# How does the 4s–3d exchange gap of Mn⁺ respond to changes?

In the configuration 3d⁵4s, the 4s spin couples to a core of spin 5/2, giving a septet ($S=3$) and a quintet ($S=2$). We predict how their gap responds to four changes.

## From swaps to energies

Spins are in units of $\hbar$. The spin swap $P_{ij}$ is $+1$ on a triplet and $-1$ on a singlet, where $\mathbf s_i\cdot\mathbf s_j$ is $1/4$ and $-3/4$. This gives the Dirac identity

$$P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j .$$

For $N$ spins, $\mathbf S^2=3N/4+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j$ becomes

$$\mathbf S^2=C_N-\frac{N(N-4)}4,\qquad C_N=\sum_{i<j}P_{ij},$$

so total spin fixes $C_N$, the class sum of transpositions.

Restrict a spin-free Coulomb Hamiltonian to $N$ fixed, orthonormal, singly occupied orbitals. Only the identity and the transpositions in the antisymmetrizer contribute, the latter with a minus sign:

$$H=Q-\sum_{i<j}K_{ij}P_{ij}.$$

Here $Q$ collects one-electron and direct Coulomb energies, and $K_{ij}>0$ are exchange integrals.

Take $n$ core orbitals, initially five, and one s orbital. Spherical symmetry gives every s–d pair the same integral $K$. We assume a common d–d integral $J$, with assumed values $K=$ 0.2 eV and $J=$ 0.8 eV; all numbers below belong to this model. Then

$$H=Q-JC_n-K(C_{n+1}-C_n).$$

A high-spin core is symmetric under every swap, so $C_n=n(n-1)/2$. For $S=(n+1)/2$ and $S=(n-1)/2$, the class-sum formula gives $C_{n+1}-C_n=n$ and $-1$, respectively. The lower spin therefore lies higher by

$$\Delta=(n+1)K .$$

## Predictions by reasoning

1. **Raise $K$ by $\kappa=$ 0.05 eV.** The septet falls by $5\kappa$ and the quintet rises by $\kappa$. The gap grows by $6\kappa$.
2. **Raise $J$ by 0.2 eV.** Both levels contain ten symmetric core pairs, so both fall by 2.0 eV. The gap stays unchanged.
3. **Remove one d electron at fixed $K$ and $J$.** The higher spin loses one stabilizing s–d pair, while the lower spin keeps its s–d energy $+K$. The gap, now between sextet and quartet, shrinks by $K$.
4. **Break the symmetry by raising a single s–d integral by $\delta=5\kappa$.** The five s–d swaps share the quintet's eigenvalue $-1$ equally, so each averages $-1/5$, against $+1$ in the septet. To first order the gap grows by $6\delta/5$, matching change 1. But core spin is no longer conserved, and mixing with a higher quintet must reduce this growth.

## Calculation

Changes 1–3 follow from $\Delta=(n+1)K$. For change 4, label the core orbitals 1–5 and the s orbital 6, and raise $K_{16}$. Let $|i\rangle$ have spin $i$ down and all others up. Measured from the septet, the energy operator is $\sum_{i<j}K_{ij}(1-P_{ij})$, and on these states

$$1-P_{ij}=(|i\rangle-|j\rangle)(\langle i|-\langle j|).$$

The quintets

$$|a\rangle=\frac{\sum_{i=1}^5|i\rangle-5|6\rangle}{\sqrt{30}},\qquad |b\rangle=\frac{4|1\rangle-\sum_{i=2}^5|i\rangle}{\sqrt{20}}$$

have core spins 5/2 and 3/2. The other three quintets are orthogonal to $|1\rangle-|6\rangle$ and stay at $5J+K$. In the basis $a,b$ the operator is

$$\begin{pmatrix}6(K+\delta/5)&2\sqrt6\,\delta/5\\2\sqrt6\,\delta/5&5J+K+4\delta/5\end{pmatrix},$$

with lower eigenvalue

$$\Delta=\tfrac12\left[5(J+K)+2(K+\delta)-\sqrt{25(J-K)^2-4(J-K)\delta+4\delta^2}\right].$$

| Change | Gap (eV) | Response (eV) |
|---|---|---|
| None | 1.200 | 0 |
| 1. All s–d integrals raised | 1.500 | +0.300 |
| 2. Core exchange raised | 1.200 | 0 |
| 3. One d electron removed | 1.000 | -0.200 |
| 4. One s–d integral raised | 1.479 | +0.279 |

Changes 1 and 4 add the same total exchange, but concentrating it on one orbital opens the gap by 21 meV less, as the mixing argument predicts in sign.

The gap grows linearly with the total added exchange $\delta$ when all five orbitals share it, but bends below that line when one orbital carries it all. Both curves, drawn for $K=$ 0.2 eV and $J=$ 0.8 eV, leave the unchanged gap of 1.2 eV with the same slope. They are still close at the table's $\delta=$ 0.25 eV and separate further as mixing with the higher quintet grows.

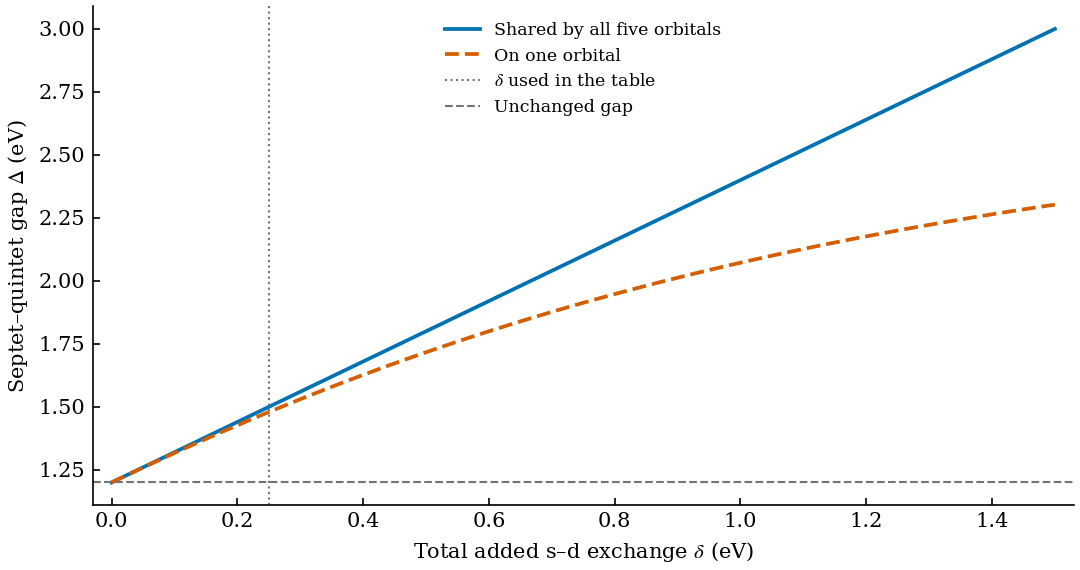

